# Overlaps of displaced, distorted and rotated oscillators

## Premises and conventions

A molecule passes from an initial electronic state to a final one, whose quantities carry a prime. The overlaps between the vibrational wavefunctions of the two states are the Franck–Condon integrals. They are derived here from three premises.

1. Each molecular state is a product of an electronic and a vibrational wavefunction (the Born–Oppenheimer form).
2. Both vibrational problems use the same $n$ mass-weighted coordinates $q$, each running over the whole real line, with kinetic energy $-\tfrac12\hbar^2\nabla_q^2$. Translation and overall rotation are left out.
3. Both potentials are quadratic, with minima at $q_0$ and $q_0'$ and real, symmetric, positive definite force-constant matrices $\Phi$ and $\Phi'$:

$$V=V_0+\tfrac12(q-q_0)^T\Phi\,(q-q_0),\qquad V'=V_0'+\tfrac12(q-q_0')^T\Phi'(q-q_0').$$

Vectors are columns, $T$ denotes the transpose, $\mathbb 1$ is the unit matrix and $e_i$ is the $i$-th unit vector. Wavefunctions are real, and their signs are fixed by Hermite polynomials $H_k$ with positive leading coefficient.

## Step 1. Relate the two sets of normal coordinates

By the spectral theorem there is an orthogonal matrix $L$ with $L^T\Phi L=\mathrm{diag}(\omega_i^2)$ and $\omega_i>0$. Define the normal coordinates $Q=L^T(q-q_0)$. An orthogonal transformation leaves the Laplacian unchanged, so the Hamiltonian separates:

$$\hat H=V_0+\sum_{i=1}^n\left(-\frac{\hbar^2}{2}\frac{\partial^2}{\partial Q_i^2}+\frac12\omega_i^2Q_i^2\right).$$

The same construction for the final state gives $L'$, the frequencies $\omega_i'$ and $Q'=L'^T(q-q_0')$.

> **Predict.** Eliminate $q$. What kind of map takes $Q$ to $Q'$, and does it change the volume element?

Inserting $q=q_0+LQ$ into $Q'$ gives the Duschinsky relation

$$Q'=JQ+K,\qquad J=L'^TL,\qquad K=L'^T(q_0-q_0'). \tag{1}$$

A product of orthogonal matrices is orthogonal, so $|\det J|=1$ and $d^nQ'=d^nQ$. A function normalized in $Q'$ is therefore normalized in $Q$ as well. Setting $Q=0$ shows that $K$ is the position of the initial minimum in the final normal coordinates.

The two oscillators thus differ in three ways. The vector $K$ displaces the minimum, the change from $\omega_i$ to $\omega_i'$ distorts the well, and $J$ rotates or reflects its axes.

## Step 2. Multiply the two ground states

Define $G=\mathrm{diag}(\omega_i/\hbar)$ and $G'=\mathrm{diag}(\omega_i'/\hbar)$, with diagonal entries $G_i$ and $G_i'$. The combination $\sqrt{G_i}\,Q_i$ is dimensionless. The normalized eigenfunctions of $\hat H$ are products of one-dimensional oscillator functions:

$$\psi_0(Q)=\frac{(\det G)^{1/4}}{\pi^{n/4}}\,e^{-Q^TGQ/2},\qquad \psi_m(Q)=\psi_0(Q)\prod_{i=1}^n\frac{H_{m_i}(\sqrt{G_i}\,Q_i)}{\sqrt{2^{m_i}m_i!}}. \tag{2}$$

Here $m=(m_1,\dots,m_n)$ lists the initial quantum numbers. The final functions $\psi_v'(Q')$ have the same form with $G'$, $Q'$ and quantum numbers $v$. The integrals to be found are

$$I(v,m)=\int\psi_v'(JQ+K)\,\psi_m(Q)\,d^nQ,$$

and the vacuum overlap is $I_0=I(0,0)=\langle0|0'\rangle$.

> **Predict.** The product $\psi_0'\psi_0$ is the exponential of a quadratic polynomial in $Q$. Which matrix stands in its quadratic term?

Substitute (1) into the sum of the two quadratic forms:

$$Q^TGQ+(JQ+K)^TG'(JQ+K)=Q^TXQ-2u_0^TQ+K^TG'K,$$

where

$$X=G+J^TG'J,\qquad u_0=-J^TG'K.$$

The two cross terms are equal because $G'$ is symmetric. The product of the ground states is then

$$\psi_0'\psi_0=\frac{(\det G\det G')^{1/4}}{\pi^{n/2}}\exp\left(-\tfrac12Q^TXQ+u_0^TQ-\tfrac12K^TG'K\right). \tag{3}$$

The matrix $X$ is symmetric. It is also positive definite, since $y^TXy=y^TGy+(Jy)^TG'(Jy)>0$ for every real $y\neq0$. Hence $X^{-1}$ exists and (3) is integrable.

## Step 3. Integrate the Gaussian

> **Predict.** Replace $u_0$ by an arbitrary real vector $u$. Which shift of $Q$ removes the linear term, and which further change of variables separates the integral?

The shift is $X^{-1}u$, as multiplying out the right side of this identity confirms:

$$-\tfrac12Q^TXQ+u^TQ=-\tfrac12(Q-X^{-1}u)^TX(Q-X^{-1}u)+\tfrac12u^TX^{-1}u.$$

Write $X=O\,\mathrm{diag}(\lambda_i)\,O^T$ with $O$ orthogonal and $\lambda_i>0$. The substitution $z=O^T(Q-X^{-1}u)$ preserves the volume element and splits the integral into $n$ factors $\int e^{-\lambda_iz_i^2/2}dz_i=\sqrt{2\pi/\lambda_i}$. The product of the $\lambda_i$ is $\det X$, so

$$\int e^{-Q^TXQ/2+u^TQ}\,d^nQ=\frac{(2\pi)^{n/2}}{\sqrt{\det X}}\;e^{u^TX^{-1}u/2}. \tag{4}$$

Apply (4) to (3) with $u=u_0$. The powers of $\pi$ cancel and leave $2^{n/2}$, while $u_0^TX^{-1}u_0=K^TG'JX^{-1}J^TG'K$. The **vacuum overlap** is

$$\boxed{I_0=\frac{2^{n/2}(\det G\det G')^{1/4}}{\sqrt{\det X}}\exp\left(-\tfrac12K^TWK\right)} \tag{5}$$

with

$$W=G'-G'JX^{-1}J^TG'.$$

For identical oscillators $J=\mathbb 1$, $K=0$ and $X=2G$, and (5) gives $I_0=1$, as normalization requires.

## Step 4. Find the sign of the exponent

> **Predict.** The matrix $W$ is a difference of two positive definite matrices. Can a displacement make the overlap larger than it is at $K=0$?

Let $Y=JGJ^T$, which is $G$ expressed in the final axes. Orthogonality of $J$ gives $JXJ^T=Y+G'$ and hence $JX^{-1}J^T=(Y+G')^{-1}$. Factor $W$ as

$$W=G'(Y+G')^{-1}\left[(Y+G')-G'\right]=G'(Y+G')^{-1}Y.$$

Inverting the product reverses its order:

$$W^{-1}=Y^{-1}(Y+G')\,G'^{-1}=G'^{-1}+JG^{-1}J^T. \tag{6}$$

The right side is a sum of positive definite matrices, so $W$ is positive definite. At fixed frequencies and fixed $J$, every nonzero displacement therefore lowers $I_0$.

For $n=1$, equation (6) gives $W=GG'/(G+G')$, and (5) becomes

$$I_0=\left(\frac{2\sqrt{GG'}}{G+G'}\right)^{1/2}\exp\left[-\frac{GG'K^2}{2(G+G')}\right].$$

## Step 5. Collect all excited states in one function

The Hermite polynomials have the generating function $\sum_kH_k(x)z^k/k!=e^{2xz-z^2}$. For a real vector $s$, use the abbreviations $s^m=\prod_is_i^{m_i}$ and $m!=\prod_im_i!$.

> **Predict.** Put $z=s_i/\sqrt2$ in each mode. What is the sum of $\psi_m s^m/\sqrt{m!}$ over all $m$?

By (2), mode $i$ contributes $\sum_kH_k(x_i)(s_i/\sqrt2)^k/k!$ with $x_i=\sqrt{G_i}\,Q_i$. Multiplying the $n$ sums gives

$$\sum_m\frac{s^m}{\sqrt{m!}}\,\psi_m(Q)=\psi_0(Q)\exp\left(\sqrt2\,s^TG^{1/2}Q-\tfrac12s^Ts\right). \tag{7}$$

This is a coherent state with squared norm $\sum_ms^{2m}/m!=e^{s^Ts}$. The final state has the same expansion with $G'$, $Q'$ and a second real vector $t$. Both series converge in norm and the scalar product is continuous, so their overlap may be taken term by term:

$$F(s,t)=\sum_{v,m}I(v,m)\,\frac{t^v s^m}{\sqrt{v!\,m!}}. \tag{8}$$

> **Predict.** Now compute $F$ from the right side of (7). Does the matrix $X$ change, and is a new integral needed?

The extra exponents are linear in $Q$, so $X$ is unchanged and (4) applies again. With $w=G^{1/2}s+J^TG'^{1/2}t$, the integrand is (3) multiplied by

$$\exp\left(\sqrt2\,w^TQ+\sqrt2\,t^TG'^{1/2}K-\tfrac12s^Ts-\tfrac12t^Tt\right).$$

Thus $u=u_0+\sqrt2\,w$ in (4). Introduce the centre of the Gaussian (3),

$$Q_c=X^{-1}u_0=-X^{-1}J^TG'K.$$

The exponent produced by the integration is then

$$\tfrac12u^TX^{-1}u=\tfrac12u_0^TX^{-1}u_0+\sqrt2\,w^TQ_c+w^TX^{-1}w.$$

The first term joins the constant factors to rebuild $I_0$. In the other two, insert $w$ and sort by powers of $s$ and $t$, together with the terms that did not depend on $Q$. The result is

$$F=I_0\exp\left(b^Ts+b'^Tt+\tfrac12s^TAs+\tfrac12t^TA't+t^TCs\right), \tag{9}$$

with the dimensionless coefficients

$$b=\sqrt2\,G^{1/2}Q_c,\qquad b'=\sqrt2\,G'^{1/2}(JQ_c+K),$$

$$A=2G^{1/2}X^{-1}G^{1/2}-\mathbb 1,\qquad A'=2G'^{1/2}JX^{-1}J^TG'^{1/2}-\mathbb 1,$$

$$C=2G'^{1/2}JX^{-1}G^{1/2}.$$

The matrices $A$ and $A'$ are symmetric. The vectors $b$ and $b'$ are linear in $K$, whereas the three matrices do not depend on it.

## Step 6. Turn derivatives into recursions

> **Predict.** Differentiate (9) with respect to $t_i$. How many levels down will the resulting relation between the integrals reach?

Because $A'$ is symmetric,

$$\frac{\partial F}{\partial t_i}=\Big(b_i'+\sum_jA_{ij}'t_j+\sum_jC_{ij}s_j\Big)F.$$

Insert the series (8) and compare the coefficients of $t^vs^m/\sqrt{v!\,m!}$. Differentiation brings down the term with index $v+e_i$, with the factor $(v_i+1)/\sqrt{v_i+1}=\sqrt{v_i+1}$. Multiplication by $t_j$ brings up the term with index $v-e_j$, with the factor $\sqrt{v_j}$, since $v!=v_j\,(v-e_j)!$. Multiplication by $s_j$ acts on $m$ in the same way. Therefore

$$\begin{aligned}\sqrt{v_i+1}\,I(v+e_i,m)={}&b_i'\,I(v,m)+\sum_jA_{ij}'\sqrt{v_j}\,I(v-e_j,m)\\&+\sum_jC_{ij}\sqrt{m_j}\,I(v,m-e_j).\end{aligned} \tag{10}$$

Differentiating with respect to $s_i$ instead gives

$$\begin{aligned}\sqrt{m_i+1}\,I(v,m+e_i)={}&b_i\,I(v,m)+\sum_jA_{ij}\sqrt{m_j}\,I(v,m-e_j)\\&+\sum_jC_{ji}\sqrt{v_j}\,I(v-e_j,m).\end{aligned} \tag{11}$$

An integral with a negative index is defined as zero. Let $N=\sum_i(v_i+m_i)$ count the quanta in $I(v,m)$. Each relation gives an integral with $N+1$ quanta from integrals with $N$ and $N-1$ quanta, so these are **two-step recursions**. Every index pair other than $(0,0)$ has an entry that can be lowered by one. By induction on $N$, equations (5), (10) and (11) determine all Franck–Condon integrals under premises 1 to 3.

> **Predict.** What remains of (10) for a pure displacement, $J=\mathbb 1$ and $G'=G$, starting from $m=0$?

In this case $X=2G$, $Q_c=-K/2$, $W=G/2$ and $A'=0$. Also $b_i'=K_i\sqrt{G_i/2}$, whose square defines the Huang–Rhys factor $S_i=G_iK_i^2/2$. Equation (5) gives $I_0^2=e^{-\sum_iS_i}$, and each step of (10) multiplies the integral by $b_i'/\sqrt{v_i+1}$. The squared overlaps form a product of Poisson distributions:

$$I(v,0)^2=\prod_ie^{-S_i}\frac{S_i^{v_i}}{v_i!}.$$

## Step 7. Connect the overlaps to a photoelectron spectrum

Let the final state be the ion, and add three premises. The molecule starts in $m=0$. The light acts in first order, so that Fermi's golden rule holds. The electronic transition amplitude, taken with energy-normalized continuum states, is independent of $Q$ and of the electron's energy across the band (the Condon approximation).

The amplitude then comes out of the integral over $Q$, and the intensity of line $v$ is proportional to

$$P_v=I(v,0)^2.$$

The functions $\psi_v'$ form a complete orthonormal set and $\psi_0$ is normalized, so Parseval's theorem gives $\sum_vP_v=1$.

Let $E_\gamma$ be the photon energy and $E_{00}$ the energy difference between the two vibrational ground levels. With the recoil of the ion left out, energy conservation puts line $v$ at the electron kinetic energy

$$E_{\rm kin}=E_\gamma-E_{00}-\Delta E_v,\qquad \Delta E_v=\sum_iv_i\hbar\omega_i'.$$

## Numerical illustration: a model of H₂O → H₂O⁺

Take a bent, symmetric triatomic model of the process gas H₂O and its ion, with $n=3$. In both states, modes 1 and 2 are taken to be even under exchange of the hydrogen atoms and mode 3 odd. Both minima are taken to be symmetric under this exchange. Even and odd vectors are orthogonal, so (1) gives $K_3=0$ and, with a suitable choice of the signs of the modes,

$$J=\begin{pmatrix}\cos\theta&\sin\theta&0\\-\sin\theta&\cos\theta&0\\0&0&1\end{pmatrix}.$$

Assume a mixing angle $\theta$ of 0.2 rad and the following wavenumbers and displacements, with $\omega_i=2\pi c\tilde\nu_i$ and $c$ the speed of light. All are assumed round parameters, so the results belong to the model and are not data on the real molecule.

| Mode $i$ | $\tilde\nu_i$ (cm⁻¹) | $\tilde\nu_i'$ (cm⁻¹) | $K_i$ (amu$^{1/2}$ Å) |
|---|---|---|---|
| 1, symmetric stretch | 3800 | 3200 | 0.06 |
| 2, bend | 1600 | 1400 | 0.05 |
| 3, antisymmetric stretch | 3900 | 3300 | 0 |

Write $X=(2\pi c/\hbar)\tilde X$. The diagonal entries of $\tilde X$ are 6929, 3071 and 7200 cm⁻¹. The rotation adds the off-diagonal entry $\tilde X_{12}=(\tilde\nu_1'-\tilde\nu_2')\sin\theta\cos\theta$, which is 350 cm⁻¹.

The factor in front of the exponential in (5) is 0.9916, and $K^TWK$ is 0.2223. The vacuum overlap $I_0$ is therefore 0.8873. For $m=0$ the last sum in (10) vanishes, and the nonzero coefficients that remain are these:

| $b_1'$ | $b_2'$ | $A_{11}'$ | $A_{22}'$ | $A_{12}'=A_{21}'$ | $A_{33}'$ |
|---|---|---|---|---|---|
| 0.4212 | 0.2118 | -0.0662 | -0.0851 | 0.0857 | -0.0833 |

> **Predict.** Mode 3 is neither displaced nor mixed. Can ionization excite it?

Since $b_3'=A_{31}'=A_{32}'=0$, equation (10) reduces to

$$\sqrt{v_3+1}\,I(v+e_3,0)=A_{33}'\sqrt{v_3}\,I(v-e_3,0),\qquad A_{33}'=\frac{\omega_3'-\omega_3}{\omega_3'+\omega_3}.$$

Setting $v_3=0$ shows that the integrals with one quantum in mode 3 vanish, and by induction so do those with any odd number. Even numbers of quanta are reached through the change of frequency.

With the notation $I_{v_1v_2v_3}=I(v,0)$, the first steps of (10) are

$$I_{100}=b_1'I_0,\qquad I_{010}=b_2'I_0,\qquad I_{110}=b_2'I_{100}+A_{12}'I_0,$$

$$I_{200}=\frac{b_1'I_{100}+A_{11}'I_0}{\sqrt2},\qquad I_{020}=\frac{b_2'I_{010}+A_{22}'I_0}{\sqrt2},$$

$$I_{002}=\frac{A_{33}'I_0}{\sqrt2},\qquad I_{210}=b_2'I_{200}+\sqrt2\,A_{12}'I_{100}.$$

They give the following lines of the model spectrum.

| $(v_1,v_2,v_3)$ | $\Delta E_v$ (eV) | $I(v,0)$ | $P_v$ |
|---|---|---|---|
| (0,0,0) | 0 | 0.8873 | 0.7873 |
| (0,1,0) | 0.174 | 0.1879 | 0.0353 |
| (0,2,0) | 0.347 | -0.0252 | 0.0006 |
| (1,0,0) | 0.397 | 0.3737 | 0.1397 |
| (1,1,0) | 0.570 | 0.1552 | 0.0241 |
| (2,0,0) | 0.793 | 0.0698 | 0.0049 |
| (0,0,2) | 0.818 | -0.0523 | 0.0027 |
| (2,1,0) | 0.967 | 0.0601 | 0.0036 |

The listed $P_v$ add up to 0.9982. By Parseval's theorem, all other lines together carry 0.0018.

> **Predict.** For independent modes, the combination line would obey the product rule $P_{110}=P_{100}P_{010}/P_{000}$. Which coefficient breaks this rule?

The recursion gives $I_{110}=(b_1'b_2'+A_{12}')I_0$, so

$$\frac{P_{110}\,P_{000}}{P_{100}\,P_{010}}=\left(1+\frac{A_{12}'}{b_1'b_2'}\right)^2.$$

At $\theta=0$ the matrix $X$ is diagonal, $A_{12}'$ vanishes and the ratio is 1. At the assumed angle, $A_{12}'$ has the same sign as $b_1'b_2'$, so the two contributions to $I_{110}$ add. The Duschinsky rotation makes the model's (1,1,0) line 3.85 times as strong as the product rule gives.

The intensity $P_{110}$ from the recursion is compared with the product-rule value $P_{100}P_{010}/P_{000}$ as the mixing angle $\theta$ varies, with the wavenumbers and the displacements $K_i$ held at their tabulated values. The two curves meet as $\theta\to0$, where the modes are independent. As the axes rotate, the term $A_{12}'$ strengthens the combination line while the product-rule value falls, so the curves are already far apart at the assumed angle of 0.2 rad.

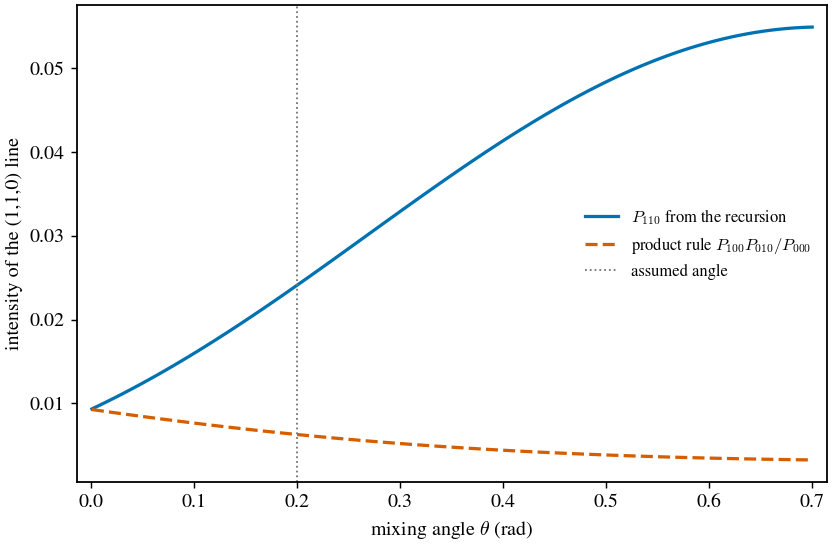

